# Does the fluorescence-to-Raman ratio depend on detuning when the bath has a finite correlation time?

I am modelling a CdSe nanocrystal driven by a weak laser tuned below its band edge, by which I mean its lowest exciton line. The optical Bloch equations give me a fluorescence-to-Raman ratio $2T_1\gamma^*$, where $T_1$ is the exciton lifetime and $\gamma^*$ the pure dephasing rate. The detuning has dropped out, so moving the laser away from the line does not improve the Raman yield.

What happens if the exciton frequency instead fluctuates as Gaussian noise with correlation $D^2e^{-\Lambda|t|}$? I would like a derivation that shows what has to be small.

---

## Answer

The ratio keeps its form, but $\gamma^*$ becomes a function of the detuning $\delta$: it is half the noise spectrum at the frequency $\delta$. The Bloch equations correspond to a flat noise spectrum, which is why your detuning drops out.

### Premises

1. **Levels.** There is a ground state $|g\rangle$ of energy zero, one excited state $|e\rangle$ of mean energy $\hbar\omega_0$, and a final state $|f\rangle$, the electronic ground state with one phonon, of sharp energy $\hbar\omega_v$.
2. **Drive.** A monochromatic laser of frequency $\omega_L$ couples $g$ and $e$ with real Rabi frequency $\Omega$, in the rotating-wave approximation. The detuning $\delta=\omega_L-\omega_0$ is negative below the edge. We work to lowest order in $\Omega$, so the amplitude of $g$ stays 1.
3. **Decay.** The population of $e$ decays at the constant total rate $1/T_1$, and its amplitude at $\gamma=1/(2T_1)$.
4. **Bath.** The transition frequency is $\omega_0+x(t)$, where $x$ is a stationary Gaussian process with zero mean and $\langle x(t)x(0)\rangle=D^2e^{-\Lambda|t|}$. It is classical and unaffected by the emitter. For a thermal bath we accordingly take $\hbar\Lambda$ and $\hbar|\delta|$ small compared with $k_BT$.
5. **Detection.** We collect the photons of the transition $e\to f$, with a coupling that is constant across their spectrum.
6. **Small parameters.** From step 4 on, $D\ll\Lambda$ and $\gamma\ll\Lambda$.

The noise spectrum is

$$J(\nu)=\int_{-\infty}^{\infty}D^2e^{-\Lambda|t|}e^{i\nu t}\,dt=\frac{2D^2\Lambda}{\Lambda^2+\nu^2}.$$

### 1. Separating Raman light from fluorescence

Write the amplitude of $e$ as $c(t)e^{-i\omega_Lt}$. With the coupling $-\hbar\Omega/2$ in the rotating frame, the Schrödinger equation for one history of the noise is

$$\dot c=-[z+ix(t)]\,c+\frac{i\Omega}{2},\qquad z=\gamma-i\delta. \tag{1}$$

To first order in the coupling to the detected mode, the amplitude for ending in $f$ with a photon of frequency $\omega$ is proportional to $\int c(t)e^{i\nu t}dt$, where $\nu=\omega-(\omega_L-\omega_v)$. The emission spectrum is therefore the power spectrum of $c$,

$$S(\nu)=\int_{-\infty}^{\infty}\langle c^*(t)\,c(t+\tau)\rangle\,e^{i\nu\tau}d\tau .$$

Split $c=m+b(t)$, with $m=\langle c\rangle$. The correlation function becomes $|m|^2+C(\tau)$, where $C(\tau)=\langle b^*(t)b(t+\tau)\rangle$. The amplitude forgets its past over a few lifetimes and the noise over $1/\Lambda$, so $C$ vanishes at long times.

The constant $|m|^2$ gives a sharp line at $\omega=\omega_L-\omega_v$, which follows the laser. This is the **Raman** line. The function $C$ gives a continuous spectrum, which we define as the **fluorescence**; step 5 locates it in frequency. The two weights in $\int S\,d\nu/2\pi$, and their ratio, are

$$I_R=|m|^2,\qquad I_F=\langle|c|^2\rangle-|m|^2,\qquad Y=\frac{I_F}{I_R}.$$

### 2. The ratio to all orders in the noise

The stationary solution of (1) is

$$c(t)=\frac{i\Omega}{2}\int_0^\infty ds\,\exp\left[-zs-i\int_{t-s}^{t}x(t')\,dt'\right].$$

A Gaussian phase $\theta$ of zero mean obeys $\langle e^{-i\theta}\rangle=e^{-\langle\theta^2\rangle/2}$. Here half the variance of the phase is

$$\phi(s)=\int_0^s(s-t)\,D^2e^{-\Lambda t}\,dt=\frac{D^2}{\Lambda^2}\left(e^{-\Lambda s}+\Lambda s-1\right).$$

Hence

$$m=\frac{i\Omega}{2}\,G,\qquad G=\int_0^\infty e^{-zs-\phi(s)}\,ds. \tag{2}$$

For the mean population, multiply (1) by $c^*$ and add the complex conjugate. The real quantities $\delta$ and $x$ cancel:

$$\frac{d|c|^2}{dt}=-2\gamma|c|^2+\Omega\,\mathrm{Im}\,c .$$

The average of the left side vanishes in the stationary state, so $\langle|c|^2\rangle=\Omega^2\,\mathrm{Re}\,G/(4\gamma)$. Divide by $I_R=\Omega^2|G|^2/4$ and use $\mathrm{Re}\,G/|G|^2=\mathrm{Re}(1/G)$:

$$1+Y=\frac{1}{\gamma}\,\mathrm{Re}\,\frac1G .$$

Define a self-energy $\Sigma$ by $1/G=z+\Sigma$. Since $\mathrm{Re}\,z=\gamma$,

$$Y=2T_1\gamma^*(\delta),\qquad \gamma^*(\delta)\equiv\mathrm{Re}\,\Sigma . \tag{3}$$

Your Bloch result is the white-noise limit, $\Lambda\to\infty$ at fixed $\gamma_B=D^2/\Lambda$. Then $\phi=\gamma_Bs$ and $G=1/(z+\gamma_B)$, so $\Sigma=\gamma_B$ and $Y=2T_1\gamma_B$ at every detuning.

### 3. The self-energy for finite correlation time

Put $u=1-e^{-\Lambda s}$, so that $d\phi/ds=(D^2/\Lambda)u$ and $du/ds=\Lambda(1-u)$. Define

$$G_n=\int_0^\infty u^n e^{-zs-\phi}\,ds,\qquad G_0=G.$$

The integrand has the derivative

$$\frac{d}{ds}\left(u^ne^{-zs-\phi}\right)=\left[n\Lambda u^{n-1}-(z+n\Lambda)u^n-\frac{D^2}{\Lambda}u^{n+1}\right]e^{-zs-\phi}.$$

Integrate from zero to infinity. The left side gives $-1$ for $n=0$ and zero for $n\ge1$, so

$$zG_0+\frac{D^2}{\Lambda}G_1=1,\qquad (z+n\Lambda)G_n+\frac{D^2}{\Lambda}G_{n+1}=n\Lambda G_{n-1}.$$

In terms of $\Sigma_n=(D^2/\Lambda)\,G_n/G_{n-1}$ these relations read

$$\Sigma=\Sigma_1,\qquad \Sigma_n=\frac{nD^2}{z+n\Lambda+\Sigma_{n+1}}.$$

At $D=0$ each $G_n$ is finite and nonzero, so each $\Sigma_n$ is of order $D^2$. Inserting $\Sigma_2$ into $\Sigma_1$ and expanding gives

$$\Sigma=\frac{D^2}{z+\Lambda}-\frac{2D^4}{(z+\Lambda)^2(z+2\Lambda)}+O(D^6). \tag{4}$$

Every denominator generated by the recursion has the form $z+n\Lambda$ with $n\ge1$, whose modulus is at least $\Lambda$. The expansion parameter is therefore $D^2/\Lambda^2$, and the product $T_1\gamma^*$ need not be small.

### 4. The result

The real part of the first term of (4) gives

$$Y=2T_1\,\frac{D^2(\Lambda+\gamma)}{(\Lambda+\gamma)^2+\delta^2}. \tag{5}$$

Dropping $\gamma$ beside $\Lambda$ changes this by a factor between $(1+\gamma/\Lambda)^{-1}$ and $1+\gamma/\Lambda$. Under premise 6, then,

$$\boxed{\;\gamma^*(\delta)=\frac{D^2\Lambda}{\Lambda^2+\delta^2}=\frac{J(\delta)}{2},\qquad \frac{I_F}{I_R}=2T_1\gamma^*(\delta)\;} \tag{6}$$

To size the next order, take the real part of the second term of (4) at $\gamma\to0$ and divide it by that of the first. With $y=\delta^2/\Lambda^2$ the quotient is

$$-\frac{D^2}{\Lambda^2}\,\frac{4(1-2y)}{(1+y)(4+y)}.$$

In the last fraction, denominator minus numerator is $y^2+13y\ge0$, and denominator plus numerator is $y^2-3y+8>0$. The relative correction of order $D^2$ is thus at most $D^2/\Lambda^2$ in magnitude at any detuning.

### 5. Where the fluorescence lies

For this step we expand in $D$ at fixed $\gamma$; the derivation of (6) does not rest on it. To first order in $x$, equation (1) gives $\dot b=-zb-ixm$. The noise is passed through a linear filter, so

$$C(\tau)=|m|^2\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\frac{J(\nu)\,e^{-i\nu\tau}}{\gamma^2+(\nu+\delta)^2}.$$

For $\tau\ge0$, close the contour in the lower half-plane. The poles at $\nu=-iz$ and $\nu=-i\Lambda$ give

$$\frac{C(\tau)}{|m|^2}=Ae^{-z\tau}+Be^{-\Lambda\tau},$$

$$A=\frac{D^2\Lambda}{\gamma(\Lambda^2-z^2)},\qquad B=\frac{D^2}{(z-\Lambda)(z^*+\Lambda)}.$$

The sum $A+B$ reproduces (5). The first term is a line at $\nu=-\delta$, that is at $\omega=\omega_0-\omega_v$, which stays with the exciton when the laser is tuned. The second adds $2\,\mathrm{Re}\,[B/(\Lambda-i\nu)]$ to the spectrum, a term of width $\Lambda$ around the Raman frequency.

Their amplitudes obey $|B/A|=\gamma/\Lambda$. For $\gamma\ll\Lambda$ the exciton line therefore carries the weight, and $A\to T_1J(\delta)$. To emit there, the system has to make up the energy mismatch $\hbar|\delta|$, and it draws on the noise at that frequency.

### 6. Consequences

**Near the line**, $|\delta|\ll\Lambda$, equation (6) returns to the Bloch value

$$Y_B=\frac{2T_1D^2}{\Lambda}.$$

**Far from the line**, $|\delta|\gg\Lambda$ within premise 4, it becomes

$$Y=\frac{2T_1D^2\Lambda}{\delta^2}.$$

In this range (2) gives $I_R\simeq\Omega^2/(4\delta^2)$, so the Raman intensity falls as $\delta^{-2}$ and the fluorescence as $\delta^{-4}$.

**The Raman yield**, the share of the detected photons in the sharp line, is

$$\eta=\frac{1}{1+Y}=\frac{\Lambda^2+\delta^2}{\Lambda^2+\delta^2+2T_1D^2\Lambda}. \tag{7}$$

It rises monotonically with $|\delta|$. If $Y_B>1$, it passes through one half at

$$|\delta_{1/2}|=\Lambda\sqrt{Y_B-1}. \tag{8}$$

### 7. A model CdSe nanocrystal

The compiled band gap of bulk CdSe is 1.732 eV (Abedi 2022). An assumed net confinement shift of 0.3 eV puts the exciton line of a single model nanocrystal at 2.032 eV.

We also assume $\hbar D$ = 0.2 meV, $\hbar\Lambda$ = 1 meV and $T_1$ = 100 ps, the last including nonradiative decay. The results below belong to this model. The correlation time $1/\Lambda$ is 0.658 ps, and the small parameters are $D^2/\Lambda^2$ = 0.040 and $\gamma/\Lambda$ = 0.0033. At a temperature of 300 K the largest detuning used has $\hbar|\delta|/k_BT$ = 0.19.

For comparison with all orders in $D$, put $\kappa=D^2/\Lambda^2$, expand $\exp(-\kappa e^{-\Lambda s})$ in (2) and integrate term by term:

$$G=e^{\kappa}\sum_{n=0}^\infty\frac{(-\kappa)^n}{n!\,[z+(n+\kappa)\Lambda]}. \tag{9}$$

The third column of the table uses this series, summed through $n=10$, in (3).

| Laser below the line, $-\hbar\delta$ (meV) | $Y$ from (6) | $Y$ from (3) and (9) | Raman yield from (7) (%) |
|---|---|---|---|
| 0 | 12.2 | 11.7 | 7.60 |
| 0.3 | 11.2 | 10.8 | 8.23 |
| 1 | 6.08 | 6.16 | 14.1 |
| 3 | 1.22 | 1.24 | 45.1 |
| 5 | 0.467 | 0.474 | 68.1 |

In every row the two values of $Y$ differ by a fraction smaller than $D^2/\Lambda^2+\gamma/\Lambda$.

The ratio $Y$ stays near the Bloch value only while $|\delta|\ll\Lambda$, then falls steadily as the laser moves below the line and drops under 1 beyond $|\delta_{1/2}|$. The two curves, drawn on a logarithmic scale for $\hbar D$ = 0.2 meV, $\hbar\Lambda$ = 1 meV and $T_1$ = 100 ps, are the Lorentzian (6) and the all-order result from (3) and (9). They lie close together over the whole range.

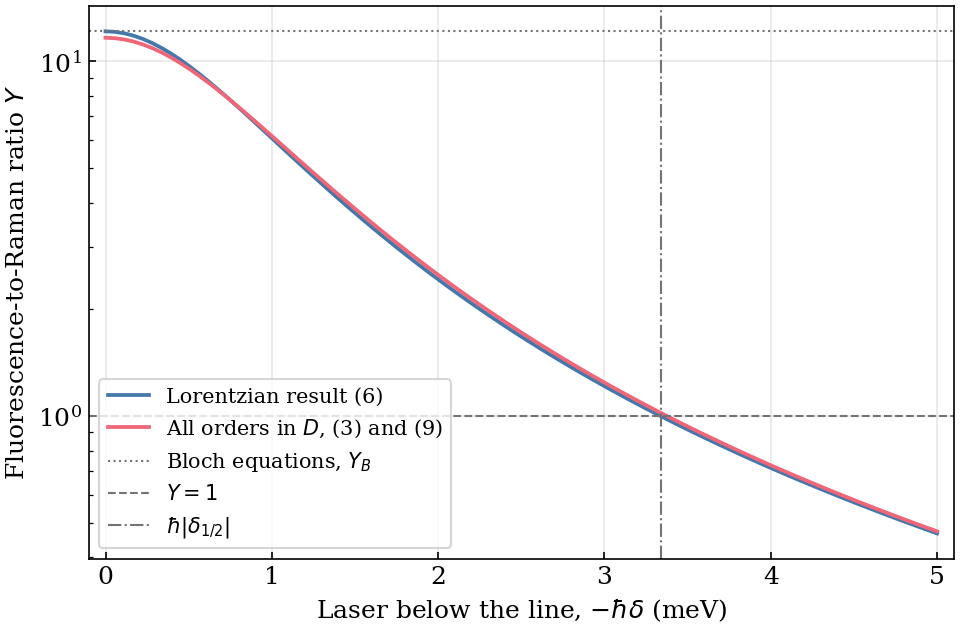

The Bloch equations, with $\hbar\gamma_B$ = 0.040 meV, would hold the Raman yield at 7.60 % in all five rows. With the finite correlation time, (8) makes Raman light and fluorescence equal at 3.34 meV below the line, and at 5 meV below it the Raman yield reaches 68.1 %.